\section*{From Lennard-Jones pairs to the 9-3 well: CF$_4$ above an amorphous carbon hard mask}

I treat the gas molecule as one spherical site and the solid as a flat, uniform continuum with $n$ atoms per unit volume. The height $z>0$ runs from the plane that bounds this continuum to the centre of the molecule. Pair energies add, and the energy is zero at infinite separation. Each pair at distance $r$ contributes
\begin{equation}
u(r)=4\varepsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r}\right)^{6}\right],
\label{eq:pair}
\end{equation}
so $\varepsilon$ is the depth of the pair well and $\sigma$ is the distance at which $u=0$.

\subsection*{Problem 1. One inverse power over a half-space}

For $m>3$, find the integral $S_m(z)$ of $r^{-m}$ over the half-space, where $r$ is the distance from the molecule.

\textbf{Solution.} I label a point of the solid by its lateral distance $\rho$ from the molecule's axis and its vertical distance $\zeta$ below the molecule. Then $r^2=\rho^2+\zeta^2$, the volume element is $2\pi\rho\,d\rho\,d\zeta$, and $\zeta$ runs from $z$ to infinity. With $q=\rho^2+\zeta^2$ the integral over one plane is
\begin{equation}
\int_0^\infty \frac{2\pi\rho\,d\rho}{(\rho^2+\zeta^2)^{m/2}}
=\pi\int_{\zeta^2}^{\infty}q^{-m/2}\,dq
=\frac{2\pi}{m-2}\,\zeta^{2-m}.
\end{equation}
I then stack the planes:
\begin{equation}
S_m(z)=\frac{2\pi}{m-2}\int_z^\infty\zeta^{2-m}\,d\zeta
=\frac{2\pi}{(m-2)(m-3)}\,z^{3-m}.
\label{eq:S}
\end{equation}

A second route checks the factor. A sphere of radius $r>z$ about the molecule cuts the solid in a cap of area $2\pi r(r-z)$. Summing over shells gives
\begin{equation}
S_m(z)=\int_z^\infty 2\pi r(r-z)\,r^{-m}\,dr
=2\pi z^{3-m}\left(\frac{1}{m-3}-\frac{1}{m-2}\right),
\end{equation}
which equals \eqref{eq:S}.

\subsection*{Problem 2. The summed potential}

Find the energy $V(z)$ of the molecule above the half-space, and the height at which it changes sign.

\textbf{Solution.} Equation \eqref{eq:S} gives $S_{12}=\pi/(45z^9)$ and $S_6=\pi/(6z^3)$. Hence
\begin{equation}
V(z)=4n\varepsilon\left[\frac{\pi\sigma^{12}}{45z^9}-\frac{\pi\sigma^6}{6z^3}\right].
\end{equation}
I take out the factor $2\pi n\varepsilon\sigma^3/3$ and obtain
\begin{equation}
V(z)=\frac{2\pi}{3}\,n\varepsilon\sigma^3\left[\frac{2}{15}\left(\frac{\sigma}{z}\right)^9-\left(\frac{\sigma}{z}\right)^3\right].
\label{eq:V}
\end{equation}
Each exponent has dropped by three, one for each dimension integrated over. The prefactor is an energy, because $n\sigma^3$ is a pure number. The bracket vanishes when $(\sigma/z)^6=15/2$, that is at
\begin{equation}
z_c=\left(\frac{2}{15}\right)^{1/6}\sigma .
\end{equation}
The energy is positive below $z_c$ and negative above it.

\subsection*{Problem 3. Position, depth and curvature of the well}

Locate the minimum of $V$, find its depth $D$, and find the angular frequency $\omega$ of small vertical oscillations of a molecule of mass $M$.

\textbf{Solution.} Differentiation of \eqref{eq:V} gives
\begin{equation}
\frac{dV}{dz}=\frac{2\pi n\varepsilon\sigma^3}{z}\left(\frac{\sigma}{z}\right)^3\left[1-\frac{2}{5}\left(\frac{\sigma}{z}\right)^6\right].
\end{equation}
The slope has a single zero. It is negative at smaller $z$ and positive at larger $z$, so the zero is the global minimum:
\begin{equation}
z_0=\left(\frac{2}{5}\right)^{1/6}\sigma .
\label{eq:z0}
\end{equation}
There $(\sigma/z_0)^3=\sqrt{5/2}$ and $(\sigma/z_0)^6=5/2$. The bracket in \eqref{eq:V} becomes $\sqrt{5/2}\,(1/3-1)$, and
\begin{equation}
D=-V(z_0)=\frac{4\pi}{9}\sqrt{\frac{5}{2}}\;n\varepsilon\sigma^3
=\frac{2\sqrt{10}}{9}\,\pi n\sigma^3\varepsilon .
\label{eq:D}
\end{equation}
With $z_0$ and $D$ as parameters, the potential reads
\begin{equation}
V(z)=\frac{D}{2}\left[\left(\frac{z_0}{z}\right)^9-3\left(\frac{z_0}{z}\right)^3\right].
\label{eq:red}
\end{equation}
Its second derivative at $z_0$ is $(D/2)(90-36)/z_0^2$, so
\begin{equation}
V''(z_0)=\frac{27D}{z_0^2},\qquad
\omega=\frac{1}{z_0}\sqrt{\frac{27D}{M}} .
\label{eq:omega}
\end{equation}

Compared with the pair well \eqref{eq:pair}, the surface well \eqref{eq:red} is wider and fades more slowly with distance, once both are scaled to the same depth and the same position of the minimum. The figure shows $V/D$ against $z/z_0$ and $u/\varepsilon$ against $r/r_0$, where $r_0=2^{1/6}\sigma$ is the minimum of $u$; no parameter is left in either curve. At twice the distance of the minimum, the surface well still has 18.7 percent of its depth and the pair well only 3.10 percent.

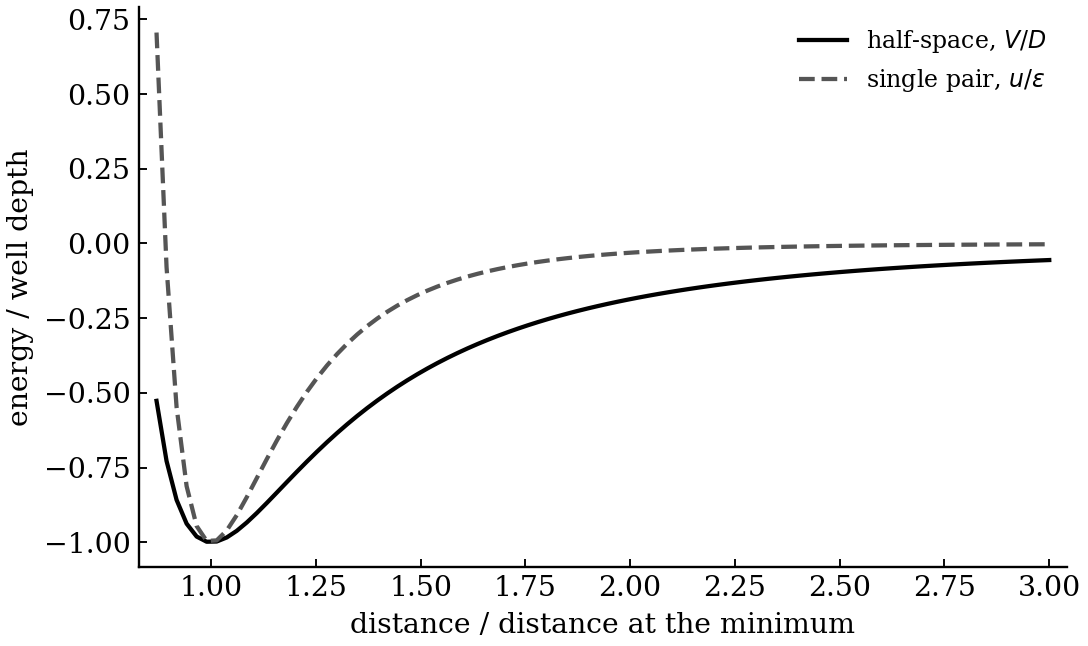

\subsection*{Problem 4. A film in place of the half-space}

A hard mask has a finite thickness $t$. Bound the change in well depth when the solid ends at depth $t$, with nothing below it.

\textbf{Solution.} The missing material is itself a half-space, whose surface lies at distance $z+t$ from the molecule. By additivity
\begin{equation}
V_t(z)=V(z)-V(z+t).
\label{eq:film}
\end{equation}
At height $z_0$ the missing part would have supplied the fraction
\begin{equation}
g(t)=-\frac{V(z_0+t)}{D}=\frac{3y^3-y^9}{2},\qquad y=\frac{z_0}{z_0+t},
\label{eq:g}
\end{equation}
of the depth, so $V_t(z_0)=-D(1-g)$. The film's own minimum lies at this energy or lower, hence its depth $D_t$ is at least $D(1-g)$. If $t\ge z_c$, then $V(z+t)<0$ for every $z>0$, and \eqref{eq:film} gives $V_t(z)>V(z)\ge-D$. Together,
\begin{equation}
D\,[1-g(t)]\le D_t\le D\qquad(t\ge z_c).
\label{eq:bound}
\end{equation}

\subsection*{Problem 5. How many molecules the well holds}

An ideal classical gas at pressure $p$ and temperature $T$ is in equilibrium with the surface. The molecules do not interact with one another. Find the surface excess $\Gamma$: the number of molecules per area at $z>0$, minus the number that a uniform gas would have there.

\textbf{Solution.} Far from the surface the number density is $p/(k_BT)$. At height $z$ it is multiplied by the Boltzmann factor $e^{-V(z)/k_BT}$. I subtract the uniform gas, integrate over $z$, and insert \eqref{eq:red} with $x=z/z_0$ and $b=D/(k_BT)$:
\begin{equation}
\Gamma=\frac{p\,z_0}{k_BT}\,J(b),\qquad
J(b)=\int_0^\infty\left\{\exp\left[-\frac{b}{2}\left(x^{-9}-3x^{-3}\right)\right]-1\right\}dx .
\label{eq:Gamma}
\end{equation}
The integral converges. The integrand tends to $-1$ as $x\to0$ and falls off as $3b/(2x^3)$ as $x\to\infty$. The length $z_0J$ is the thickness of uniform gas that contains as many molecules as the excess.

\subsection*{Problem 6. CF$_4$ on the hard mask}

Apply the chain to a model of CF$_4$ above an amorphous carbon hard mask of thickness 50 nm. I assume a carbon density $n=$ 100 nm$^{-3}$, a pair depth $\varepsilon=$ 6 meV and a pair length $\sigma=$ 0.4 nm between a carbon atom and the whole molecule. The molecular mass is 88.0 amu and the gas pressure is 3 Pa. Find the well, the effect of the finite thickness, and the surface excess at 300 K and 200 K.

\textbf{Solution.} Equations \eqref{eq:z0} and \eqref{eq:D} give
\begin{itemize}
\item a minimum at $z_0=$ 0.343 nm;
\item a depth $D=$ 84.8 meV, which is 14.1 times the depth of one pair.
\end{itemize}
The vertical vibration \eqref{eq:omega} has the quantum $\hbar\omega=$ 3.04 meV.

For the thickness I use \eqref{eq:g}. Carbon deeper than 1 nm supplies 2.50 percent of the half-space depth at $z_0$. For the full mask, $t$ exceeds $z_c=$ 0.286 nm, so \eqref{eq:bound} applies: ending the carbon at 50 nm lowers the well depth by at most 0.476 parts per million. I therefore keep the half-space potential for the excess.

Numerical integration of \eqref{eq:Gamma} gives:

\begin{center}
\begin{tabular}{lcc}
 & 300 K & 200 K\\
\hline
$D/(k_BT)$ & 3.28 & 4.92\\
$z_0J$ (nm) & 3.00 & 12.7\\
$\Gamma$ ($\mu$m$^{-2}$) & 2.17 & 13.8\\
\end{tabular}
\end{center}

At 200 K this is one excess molecule per 0.0726 $\mu$m$^2$ of surface. Cooling from 300 K to 200 K at fixed pressure multiplies the excess by 6.33. The denser gas contributes a factor 1.50 to this, and the growth of $J$ with $D/(k_BT)$ contributes the remaining factor 4.22.

These values belong to the model and move with its assumed parameters. By \eqref{eq:D}, $D$ is proportional to $n$ and to $\varepsilon$, but to the cube of $\sigma$. A value of $\sigma$ larger by 5 percent, at fixed $n$ and $\varepsilon$, therefore deepens the well to 98.1 meV.